\section*{First non-vanishing molecular multipole moment}

\subsection*{Statement}

Let $\rho(\mathbf s)$ be the charge density of a neutral molecule, confined to $s<s_0$ and unchanged by every operation of the point group $G$, whose operations leave the origin fixed. SI units are used. The electric $2^l$-pole moment about the origin assigns to each homogeneous polynomial $h$ of degree $l$ with $\nabla^2h=0$ the number
\begin{equation}
Q_l[h]=\int \rho(\mathbf s)\,h(\mathbf s)\,d^3s .
\label{eq:moment}
\end{equation}
These polynomials form a space of dimension $2l+1$. It carries the representation $D^{(l)}$ of the rotation group and has parity $(-1)^l$ under inversion.

\textbf{(a) Counting.} The number $n_l$ of independent components of the $2^l$-pole moment is the multiplicity of the totally symmetric representation of $G$ in $D^{(l)}$ with parity $(-1)^l$. For a finite group,
\begin{equation}
n_l=\frac1{|G|}\sum_{g\in G}\chi_l(g),
\label{eq:count}
\end{equation}
where a rotation $R_\alpha$ through $\alpha$, and its product with the inversion $i$, have the characters
\begin{equation}
\chi_l(R_\alpha)=\frac{\sin\left[(l+\tfrac12)\alpha\right]}{\sin(\alpha/2)},\qquad
\chi_l(iR_\alpha)=(-1)^l\chi_l(R_\alpha),
\label{eq:char}
\end{equation}
with $\chi_l(E)=2l+1$ for the identity.

\textbf{(b) Lowest order.} The lowest $l\ge1$ with $n_l>0$ is as follows.

\begin{center}
\begin{tabular}{llll}
Group & $l$ & $n_l$ & invariant polynomial \\ \hline
$C_n$, $C_{nv}$ ($n\ge2$) & 1 & 1 & $z$ \\
$D_{nh}$ ($n\ge3$), $D_{\infty h}$ & 2 & 1 & $3z^2-r^2$ \\
$D_{2h}$ & 2 & 2 & $3z^2-r^2$, $x^2-y^2$ \\
$T_d$ & 3 & 1 & $xyz$ \\
$O_h$ & 4 & 1 & $x^4+y^4+z^4-\tfrac35r^4$ \\
$I_h$ & 6 & 1 & $H_6$, equation (\ref{eq:H6})
\end{tabular}
\end{center}

Symmetry permits a moment at this order and forbids every lower one with $l\ge1$; the monopole vanishes by neutrality. Symmetry does not fix the values of the permitted components.

\textbf{(c) Origin and range.} Let $l$ be the order of the first moment that is actually non-zero. This moment does not depend on the origin, whereas every moment of higher order does. The leading potential outside the molecule falls as $r^{-(l+1)}$.

For C$_{60}$, taken as a rigid cage of symmetry $I_h$, the first permitted moment is therefore the single component at $l=6$, and its potential falls as $r^{-7}$.

\subsection*{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its answer.}

The moment of order $l$ is taken to be the Cartesian tensor
\begin{equation}
M_{i_1\dots i_l}=\int\rho\,s_{i_1}\cdots s_{i_l}\,d^3s .
\label{eq:cart}
\end{equation}
It is symmetric in its indices. With $V$ the representation carried by a vector, the number of independent components is then taken to be
\begin{equation}
m_l=\frac1{|G|}\sum_{g\in G}\chi_{\mathrm{Sym}^lV}(g).
\label{eq:wrong}
\end{equation}

Let $G=I_h$. The inversion changes the sign of every vector, so $m_1=0$. For $l=2$ the inversion acts as the identity, and an average over the 60 rotations suffices. A rotation through $\alpha$ has the eigenvalues $1$, $e^{i\alpha}$ and $e^{-i\alpha}$ on vectors. The six products of pairs add up to
\begin{equation}
\chi_{\mathrm{Sym}^2V}(R_\alpha)=2+2\cos\alpha+2\cos2\alpha .
\end{equation}
This is 6 for the identity, 1 for each of the 24 fivefold rotations, 0 for each of the 20 threefold rotations and 2 for each of the 15 twofold rotations. Hence
\begin{equation}
m_2=\frac{6+24\cdot1+20\cdot0+15\cdot2}{60}=1 .
\end{equation}

The attempt concludes that C$_{60}$ has a quadrupole moment with one independent component. An invariant symmetric tensor of rank 2 with one component is proportional to $\delta_{ij}$, so
\begin{equation}
M_{ij}=\frac T3\,\delta_{ij},\qquad T=\int\rho\,s^2\,d^3s .
\end{equation}
Let $\mathbf n$ be the unit vector towards the field point $\mathbf r=r\mathbf n$. Inserting $M_{ij}$ into the quadrupole potential $\tfrac32M_{ij}n_in_j/(4\pi\varepsilon_0r^3)$ gives
\begin{equation}
\Phi_{\mathrm{wrong}}=\frac1{4\pi\varepsilon_0}\,\frac{T}{2r^3}.
\label{eq:phiwrong}
\end{equation}
\textbf{Wrong answer:} first moment at $l=2$, potential falling as $r^{-3}$.

\subsection*{The symptom}

Outside the molecule there is no charge, so the potential must satisfy Laplace's equation. Equation (\ref{eq:phiwrong}) has no dependence on direction, and its radial Laplacian is
\begin{equation}
\nabla^2\frac1{r^3}=\frac1{r^2}\frac{d}{dr}\left(r^2\frac{d}{dr}\frac1{r^3}\right)=\frac6{r^5}\neq0 .
\label{eq:symptom}
\end{equation}
For $T\ne0$ the claimed potential thus requires a charge density in empty space.

The count shows the same defect. The tensor $\delta_{ij}$ is invariant under every rotation and reflection, so (\ref{eq:wrong}) yields $m_2\ge1$ for every point group. It would even assign an external quadrupole field to a neutral spherical charge distribution, whose external field vanishes by Gauss's law.

\subsection*{The faulty line}

The faulty line is the one that takes the tensor (\ref{eq:cart}), traces included, for the multipole moment. This makes (\ref{eq:wrong}) the wrong count, since it counts invariants in the whole space of homogeneous polynomials of degree $l$. Every such polynomial has a unique decomposition
\begin{equation}
p_l=h_l+s^2h_{l-2}+s^4h_{l-4}+\cdots,\qquad \nabla^2h_k=0 ,
\label{eq:decomp}
\end{equation}
with $h_k$ homogeneous of degree $k$. The factors $s^2$ are invariant, and therefore
\begin{equation}
\mathrm{Sym}^lV=D^{(l)}\oplus D^{(l-2)}\oplus\cdots,\qquad
m_l=n_l+n_{l-2}+n_{l-4}+\cdots .
\label{eq:mn}
\end{equation}
For $I_h$ the value $m_2=1$ is $n_2+n_0$ with $n_2=0$ and $n_0=1$. What was counted is the trace $T$. The representation that belongs in the count is $D^{(l)}$ alone, as the derivation below proves.

\subsection*{The mended derivation}

\textbf{Harmonic moments suffice.} For $r>s_0$ the Legendre expansion of the inverse distance gives
\begin{equation}
\Phi(r\mathbf n)=\frac1{4\pi\varepsilon_0}\sum_{l\ge0}\frac1{r^{l+1}}
\int\rho(\mathbf s)\,s^lP_l(\mathbf n\cdot\hat{\mathbf s})\,d^3s ,
\label{eq:expansion}
\end{equation}
where $\hat{\mathbf s}=\mathbf s/s$. The function $1/|\mathbf r-\mathbf s|$ is harmonic in $\mathbf s$ for $s<r$. The Laplacian lowers the degree in $\mathbf s$ by 2, so the terms of different degree cannot cancel one another and each is harmonic by itself. Hence $s^lP_l(\mathbf n\cdot\hat{\mathbf s})$ is a harmonic polynomial of degree $l$, and no trace enters the potential. For $l=2$ it is $\tfrac32(\mathbf n\cdot\mathbf s)^2-\tfrac12s^2$. Its second term removes exactly the contribution (\ref{eq:phiwrong}).

As $\mathbf n$ varies, these polynomials span a non-zero subspace that rotations map into itself. Since $D^{(l)}$ is irreducible, this subspace is the whole space. The term of order $l$ in (\ref{eq:expansion}) therefore vanishes in all directions if and only if $Q_l=0$. With $l$ the order of the first non-zero moment, the leading potential falls as $r^{-(l+1)}$.

\textbf{Counting.} Let $(gh)(\mathbf s)=h(g^{-1}\mathbf s)$. Because $\rho$ is invariant, a change of variables in (\ref{eq:moment}) gives $Q_l[gh]=Q_l[h]$. Averaging over a finite group yields
\begin{equation}
Q_l[h]=Q_l[\mathcal Ph],\qquad \mathcal P=\frac1{|G|}\sum_{g\in G}g .
\end{equation}
The operator $\mathcal P$ projects onto the invariant polynomials, so their moments determine all the others. The dimension of their space is the trace of $\mathcal P$, which is (\ref{eq:count}). No further relation holds among these moments. For an invariant $h$ and a positive radial weight $w(s)$ that vanishes for $s>s_0$, the density $\rho=h\,w$ is invariant and gives $Q_l[h]=\int h^2w\,d^3s>0$.

\textbf{Axial groups.} The $z$ axis is the main axis. For $C_n$ and $C_{nv}$ with $n\ge2$, the polynomial $z$ is invariant and no combination of $x$ and $y$ is. In $D_{nh}$ the horizontal mirror also excludes $z$. At $l=2$ the polynomial $3z^2-r^2$ is invariant. The other four vary as $e^{\pm i\varphi}$ and $e^{\pm2i\varphi}$ with the azimuth $\varphi$, and a rotation through $2\pi/n$ with $n\ge3$ excludes them. The same argument covers $D_{\infty h}$. For $D_{2h}$, whose axes are the coordinate axes, $x^2-y^2$ survives too, while $xy$, $yz$ and $zx$ change sign under some twofold rotation.

\textbf{Cubic groups.} The operations of $T_d$ are the identity, 8 threefold and 3 twofold rotations, 6 products of $i$ with a fourfold rotation and 6 mirrors. A mirror is $i$ times a twofold rotation. With (\ref{eq:char}),
\begin{align}
24\,n_1&=3+0-3-(6-6)=0,\nonumber\\
24\,n_2&=5-8+3+(-6+6)=0,\nonumber\\
24\,n_3&=7+8-3-(-6-6)=24 .
\end{align}
The group $O_h$ contains $i$, so every odd $n_l$ vanishes. For even $l$ the average runs over its 24 rotations:
\begin{align}
24\,n_2&=5-8+3-6+6=0,\nonumber\\
24\,n_4&=9+0+3+6+6=24 .
\end{align}

\textbf{Icosahedral group.} The group $I_h$ contains $i$ as well, so odd orders vanish. With the golden ratio $\tau=(1+\sqrt5)/2$, equation (\ref{eq:char}) gives these characters for even $l$:

\begin{center}
\begin{tabular}{ccccccc}
$l$ & $E$ & $12\,C_5$ & $12\,C_5^2$ & $20\,C_3$ & $15\,C_2$ & $n_l$ \\ \hline
2 & 5 & 0 & 0 & $-1$ & 1 & 0 \\
4 & 9 & $-1$ & $-1$ & 0 & 1 & 0 \\
6 & 13 & $\tau$ & $1-\tau$ & 1 & 1 & 1
\end{tabular}
\end{center}

In the last row the weighted sum is $13+12+20+15=60$, the number of rotations. The first permitted order is $l=6$.

Molien's theorem gives all orders at once. For $|t|<1$,
\begin{equation}
\sum_l m_lt^l=\frac1{|G|}\sum_{g\in G}\frac1{\det(1-tg)}
=\frac1{(1-t^2)(1-t^6)(1-t^{10})} ,
\end{equation}
where the last form holds for $I_h$. By (\ref{eq:mn}), $n_l=m_l-m_{l-2}$, so the traces are removed by the factor $1-t^2$:
\begin{equation}
\sum_l n_lt^l=\frac1{(1-t^6)(1-t^{10})}=1+t^6+t^{10}+\cdots .
\label{eq:series}
\end{equation}
About the centre of the cage, the permitted order after 6 is 10.

\textbf{Origin.} Let $\mathbf a$ be a complex vector with $\mathbf a\cdot\mathbf a=0$. Then $\nabla^2(\mathbf a\cdot\mathbf s)^L=L(L-1)(\mathbf a\cdot\mathbf a)(\mathbf a\cdot\mathbf s)^{L-2}=0$. The polynomials $(\mathbf a\cdot\mathbf s)^L$ span $D^{(L)}$, again by irreducibility, so the numbers $Q_L(\mathbf a)=\int\rho\,(\mathbf a\cdot\mathbf s)^L\,d^3s$ determine the moment of order $L$. Moving the origin to $\mathbf d$ replaces $\mathbf s$ by $\mathbf s-\mathbf d$, and the binomial theorem gives
\begin{equation}
Q_L'(\mathbf a)=\sum_{k=0}^{L}\binom Lk(-\mathbf a\cdot\mathbf d)^{L-k}Q_k(\mathbf a).
\label{eq:shift}
\end{equation}
If $Q_k=0$ for all $k<l$, then $Q_l'=Q_l$. For $L>l$ the highest power of $\mathbf d$ has the coefficient $\binom Ll(-\mathbf a\cdot\mathbf d)^{L-l}Q_l(\mathbf a)$. If $Q_l\neq0$, this is non-zero for some $\mathbf a$ and $\mathbf d$, and the moment of order $L$ depends on the origin.

\subsection*{The invariant at sixth order}

Let the six fivefold axes of the cage point along $(0,\pm1,\tau)$, $(\pm1,\tau,0)$ and $(\tau,0,\pm1)$. The product of the six corresponding linear forms is
\begin{equation}
P=(\tau^2z^2-y^2)(\tau^2x^2-z^2)(\tau^2y^2-x^2).
\end{equation}
A rotation of the cage permutes the axes up to sign, so it multiplies $P$ by $\pm1$. Rotations of odd order give $+1$. Together with the identity they number $1+24+20=45$, more than half of the 60 rotations, so the subgroup with sign $+1$ is the whole rotation group. The degree is even, so $i$ leaves $P$ unchanged as well.

Thus $P$ and $r^6$ are the two invariants counted by $m_6=n_6+n_4+n_2+n_0=2$. Differentiation gives $\nabla^2P=-2\tau^3r^4$, while $\nabla^2r^6=6\cdot7\,r^4$. The harmonic combination is
\begin{equation}
H_6=P+\frac{\tau^3}{21}\,r^6 .
\label{eq:H6}
\end{equation}
On the unit sphere $H_6=\tau^3/21$ on the twofold axis $z$ and $H_6=-16\tau^3/105$ on a fivefold axis. The potential at $l=6$ thus has opposite signs on these axes, with magnitudes in the ratio $5:16$.

\subsection*{Size of the error for C$_{60}$}

The slip places the first moment at order 2 instead of 6 and gives the decay exponent 3 instead of 7. When $r$ is doubled, the wrong potential drops by the factor $2^3$ and the leading sixth-order potential by $2^7$. At sixth order itself, the slip counts two components instead of one.

A point-charge model puts numbers to the potentials. Its 60 sites lie at the cyclic permutations of
\begin{equation}
(0,\pm1,\pm3\tau),\quad(\pm1,\pm(2+\tau),\pm2\tau),\quad(\pm\tau,\pm2,\pm(2\tau+1)),
\end{equation}
scaled to a common radius $R$. Each site carries an assumed charge $q=$ 0.1 $e$, the assumed radius is $R=$ 0.35 nm, and a charge $-60q$ at the centre makes the model neutral.

Here $T=60qR^2$, and (\ref{eq:phiwrong}) becomes
\begin{equation}
\Phi_{\mathrm{wrong}}=\frac{q}{4\pi\varepsilon_0}\,\frac{30R^2}{r^3}.
\end{equation}
The correct leading term on the twofold axis $z$ is
\begin{equation}
\Phi_6=\frac{q}{4\pi\varepsilon_0}\,\frac{S_6R^6}{r^7},\qquad
S_6=\sum_{j=1}^{60}P_6\!\left(\frac{z_j}{R}\right),
\end{equation}
and the site coordinates give $S_6=$ −0.651.

At $r=$ 3.5 nm on this axis, the wrong potential is 12.3 mV, whereas the sixth-order term is −26.8 nV. The direct Coulomb sum over all charges of the model agrees with the sixth-order term to within one per cent. In magnitude, the slip overstates the potential by the factor
\begin{equation}
\left|\frac{\Phi_{\mathrm{wrong}}}{\Phi_6}\right|=\frac{30}{|S_6|}\left(\frac rR\right)^4 ,
\end{equation}
which is 4.61 × 10⁵ at this distance and grows as $r^4$. The voltages and this factor belong to the assumed charge model. The orders, exponents and component counts follow from $I_h$ symmetry.

Does the potential of the full charge model fall as $r^{-3}$ or as $r^{-7}$? The figure shows the magnitudes of $\Phi_{\mathrm{wrong}}$, $\Phi_6$ and the direct Coulomb sum along the twofold axis $z$, with $q=$ 0.1 $e$ and $R=$ 0.35 nm held fixed. The direct sum lies somewhat below the sixth-order term near the cage and merges with its $r^{-7}$ line further out, while the wrong potential lies far above both and falls more slowly.

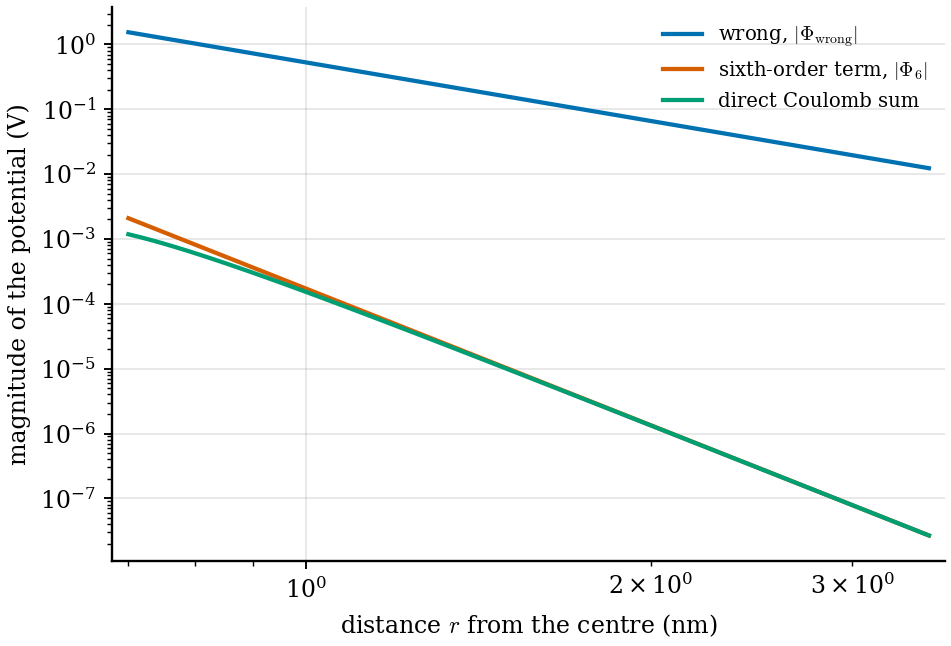

